**Symmetry selection of torsional Fourier terms and the torsional frequency**

**Premises and conventions**

A molecule consists of two rigid parts, a top and a frame, joined by a single bond. The bond axis is the z axis. The top carries m identical substituents at equal azimuthal spacing 2π/m, and the frame carries n identical substituents at equal spacing 2π/n, with m, n ≥ 2. Rotation by 2π/m about z maps the whole top onto itself, and rotation by 2π/n maps the whole frame onto itself. The internal coordinate φ is the azimuth of substituent 0 of the top minus that of substituent 0 of the frame.

A torsional path is a chain of four atoms: a top substituent, the two bonded axis atoms, and a frame substituent. There are mn such paths. Each has the same energy function of its dihedral angle τ,

u(τ) = Σₖ (vₖ/2)(1 + cos kτ),  k = 1, …, K.  (1)

The per-path coefficients vₖ may have either sign. The symbol V_N, without the path sum left to do, denotes the full barrier height of the molecule's torsional potential and is positive.

**Selection from the path sum**

Label the top substituents a = 0, …, m−1 and the frame substituents b = 0, …, n−1. The dihedral angle of path (a, b) is

τ_ab = φ + 2πa/m − 2πb/n.

The torsional energy is V(φ) = Σ_a Σ_b u(τ_ab). Its k-th harmonic contains

Σ_a Σ_b cos kτ_ab = Re[ e^{ikφ} A_k B_k ],

A_k = Σ_a e^{2πika/m},  B_k = Σ_b e^{−2πikb/n}.

Consider A_k, a geometric sum with ratio r = e^{2πik/m}. If m divides k, then r = 1 and A_k = m. Otherwise r ≠ 1, and A_k = (rᵐ − 1)/(r − 1) = 0 because rᵐ = e^{2πik} = 1. In the same way, B_k = n if n divides k, and B_k = 0 otherwise.

The product A_k B_k therefore differs from zero if and only if k is a common multiple of m and n. The common multiples are the multiples of the least common multiple,

N = lcm(m, n).

For these k the product is mn, so

V(φ) = (mn/2) Σₖ vₖ + (mn/2) Σ_{k: N divides k} vₖ cos kφ.  (2)

The first sum runs over all k. A harmonic that is removed by symmetry thus leaves a constant (mn/2)vₖ, which exerts no torque.

**Selection without the path sum**

The same rule holds for any energy W(φ) of the two rigid parts that is unchanged when identical atoms are interchanged, including a sum of nonbonded pair energies. Write W(φ) = Σₖ cₖ e^{ikφ}, now with k running over all integers. Turning the top by 2π/m gives W(φ + 2π/m) = W(φ). Equating Fourier coefficients yields

cₖ (e^{2πik/m} − 1) = 0.

Hence cₖ = 0 unless m divides k. Turning the frame by 2π/n gives the corresponding condition for n. Both conditions together leave the multiples of N. If in addition W(−φ) = W(φ), then c₋ₖ = cₖ and the surviving terms are cosines.

**Two cases**

*Three-fold top on a three-fold frame.* Ethane, H₃C–CH₃, and disilane, H₃Si–SiH₃, have m = n = 3, so N = 3 and there are 9 paths. With K = 3, equation (2) becomes

V(φ) = (9/2)(v₁ + v₂) + (9v₃/2)(1 + cos 3φ).

The one-fold and two-fold terms contribute a constant. For v₃ > 0 the maxima lie at the eclipsed angle φ = 0 and its equivalents, the minima lie at φ = π/3 and its equivalents, and the torsional barrier is V₃ = 9v₃.

*Three-fold top on a two-fold frame.* In toluene the methyl group has m = 3. The two ortho carbons of the planar ring lie at azimuths 0 and π, so n = 2. There are 6 paths, and N = 6. If the series stops at K = 3, every harmonic is removed and the torsional terms give no barrier at all. If it extends to K = 6,

V(φ) = 3(v₁ + v₂ + v₃ + v₄ + v₅) + 3v₆(1 + cos 6φ).  (3)

The barrier from the torsional terms is V₆ = 6|v₆|. For v₆ > 0 the maxima include φ = 0, where a methyl C–H bond lies in the ring plane. The minima include φ = π/6, where the methyl hydrogens have azimuths π/6, 5π/6 and 3π/2, so that one C–H bond lies in the plane through the axis perpendicular to the ring.

**Potential about a minimum**

Let N ≤ K < 2N and v_N ≠ 0, so that a single harmonic survives in equation (2). Let φ₀ be a minimum: φ₀ = π/N for v_N > 0, and φ₀ = 0 for v_N < 0. With θ = φ − φ₀, and with energy measured from the minimum, both signs give

V(θ) = (V_N/2)(1 − cos Nθ),  V_N = mn|v_N|.  (4)

**Kinetic energy of the internal rotation**

Let I_t and I_f be the moments of inertia of top and frame about z. Since each part has a rotation axis of order two or higher along z, its centre of mass lies on z and its products of inertia I_xz and I_yz vanish. The z axis is therefore a principal axis of the whole molecule. Take the centre of mass at rest and the total angular momentum equal to zero. The transverse angular velocity then vanishes, and both parts turn about z alone.

Let χ_t and χ_f be their azimuths in space, with φ = χ_t − χ_f. Zero angular momentum about z requires

I_t χ̇_t + I_f χ̇_f = 0.

Together with χ̇_t − χ̇_f = φ̇ this gives

χ̇_t = I_f φ̇/(I_t + I_f),  χ̇_f = −I_t φ̇/(I_t + I_f).

Substitution into the kinetic energy yields

T = ½ I_t χ̇_t² + ½ I_f χ̇_f²
 = ½ [I_t I_f² + I_f I_t²] φ̇²/(I_t + I_f)²
 = ½ I_red φ̇²,

I_red = I_t I_f/(I_t + I_f).  (5)

**Torsional frequency**

Since θ̇ = φ̇, the Lagrangian is ½ I_red θ̇² − V(θ). Its equation of motion is

I_red θ̈ = −(N V_N/2) sin Nθ.

For |Nθ| ≪ 1, sin Nθ is replaced by Nθ, which gives θ̈ = −ω²θ with

ω = N √(V_N/(2 I_red)).  (6)

This is an angular frequency. The corresponding wavenumber is ω/(2πc).

**When the frequency represents quantum levels**

Define F = ħ²/(2 I_red). Equation (6) then reads ħω = N √(V_N F). The harmonic ground level ħω/2 lies below the barrier top if

(N/2) √(V_N F) < V_N, that is, N²F/4 < V_N.  (7)

If (7) is violated, the harmonic approximation places even its lowest level above the barrier, and ω retains its meaning as the classical frequency of small oscillations. The levels then follow from the full Hamiltonian at zero total angular momentum,

H = −F d²/dθ² + (V_N/2)(1 − cos Nθ),  (8)

acting on functions of period 2π. In the basis e^{ikθ}/√(2π), with integer k, the diagonal elements are Fk² + V_N/2. The elements between k and k ± N are −V_N/4, and all others vanish.

**Numerical illustration: a model of toluene**

The model has a rigid methyl top and a rigid phenyl frame. Its assumed geometry is a regular hexagonal ring with C–C length s = 1.40 Å, all C–H lengths d = 1.09 Å, and methyl C–H bonds at the tetrahedral angle to the axis, whose cosine is −1/3. The assumed per-path coefficient is v₆ = 0.10 meV, and equation (3) supplies the complete φ dependence of the energy. The atomic masses are m_H = 1.00783 amu and m_C = 12 amu.

*Moments of inertia.* Each methyl hydrogen lies at a squared distance d²(1 − 1/9) = 8d²/9 from the axis, so

I_t = 3 m_H · 8d²/9 = (8/3) m_H d² = 3.19 amu Å².

The axis passes through two opposite ring carbons. The other four lie at distance (√3/2)s from it. Their four hydrogens lie at distance (√3/2)(s + d), and the para hydrogen lies on the axis. Hence

I_f = 3 m_C s² + 3 m_H (s + d)² = 89.3 amu Å².

Equation (5) gives I_red = 3.08 amu Å².

*Barrier and frequency.* The six paths give V₆ = 6v₆ = 0.600 meV. Equation (6) with N = 6 gives

ω = 6 √(V₆/(2 I_red)) = 5.81 × 10¹² s⁻¹,

which corresponds to a wavenumber of 30.9 cm⁻¹ and a period 2π/ω of 1.08 ps.

*Quantum levels.* Here F = 0.678 meV, and the harmonic ground level would be ħω/2 = 1.91 meV. This exceeds V₆, so condition (7) is violated and ħω is not to be read as a level spacing of this model.

The levels follow from (8). Let q = V₆/F = 0.885, and treat the off-diagonal elements to second order. The state k = 0 couples to k = ±6, and its energy changes by

−F(q²/16)(2/36) = −F(q²/16)(1/18).

The state k = 1 couples to k = 7 and k = −5, and its energy changes by

−F(q²/16)(1/48 + 1/24) = −F(q²/16)(1/16).

The state k = −1 has the same shift. It does not mix with k = 1, because H connects values of k that differ by multiples of 6. The first excitation energy is therefore

E₁ − E₀ ≈ F[1 − (q²/16)(1/16 − 1/18)] = F[1 − (q/48)²].

Diagonalising H with |k| ≤ 20 gives E₁ − E₀ = 0.678 meV, or 0.99966 F. The second-order formula gives 0.99966 F. For the assumed barrier, the first excitation is thus close to that of a free internal rotor, F, while the classical small-oscillation frequency corresponds to the larger energy ħω = 3.83 meV.

Does a higher barrier bring the first excitation energy up to ħω? The plot shows E₁ − E₀ from the diagonalisation and ħω against v₆, with s = 1.40 Å and d = 1.09 Å held fixed; condition (7) is satisfied to the right of the vertical line. It does not: as v₆ grows, ħω rises, whereas E₁ − E₀ stays close to F for low barriers and then falls.

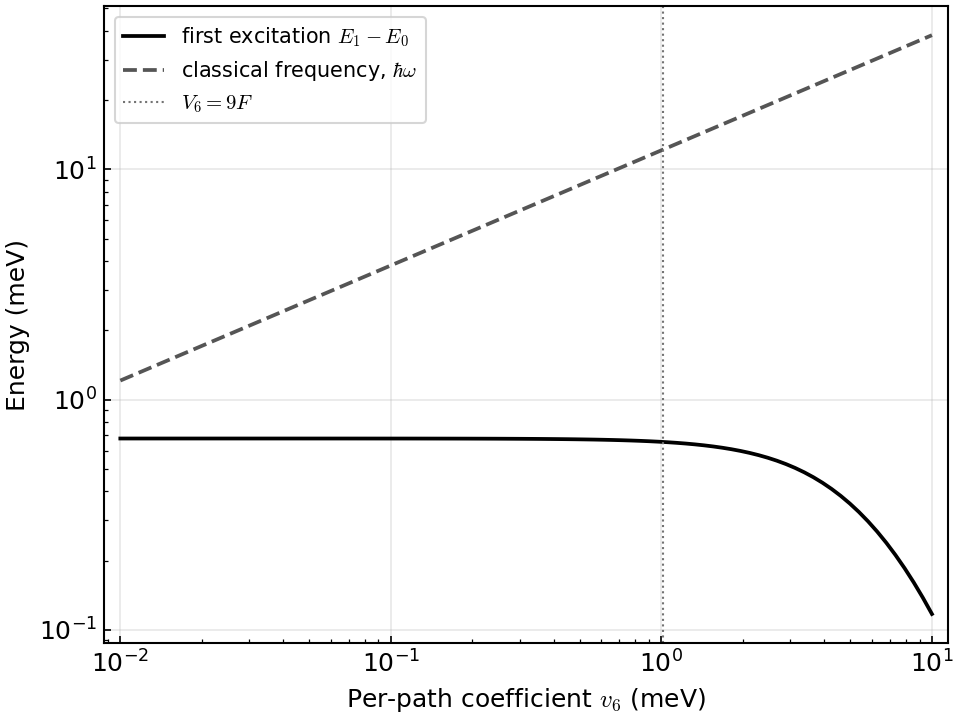

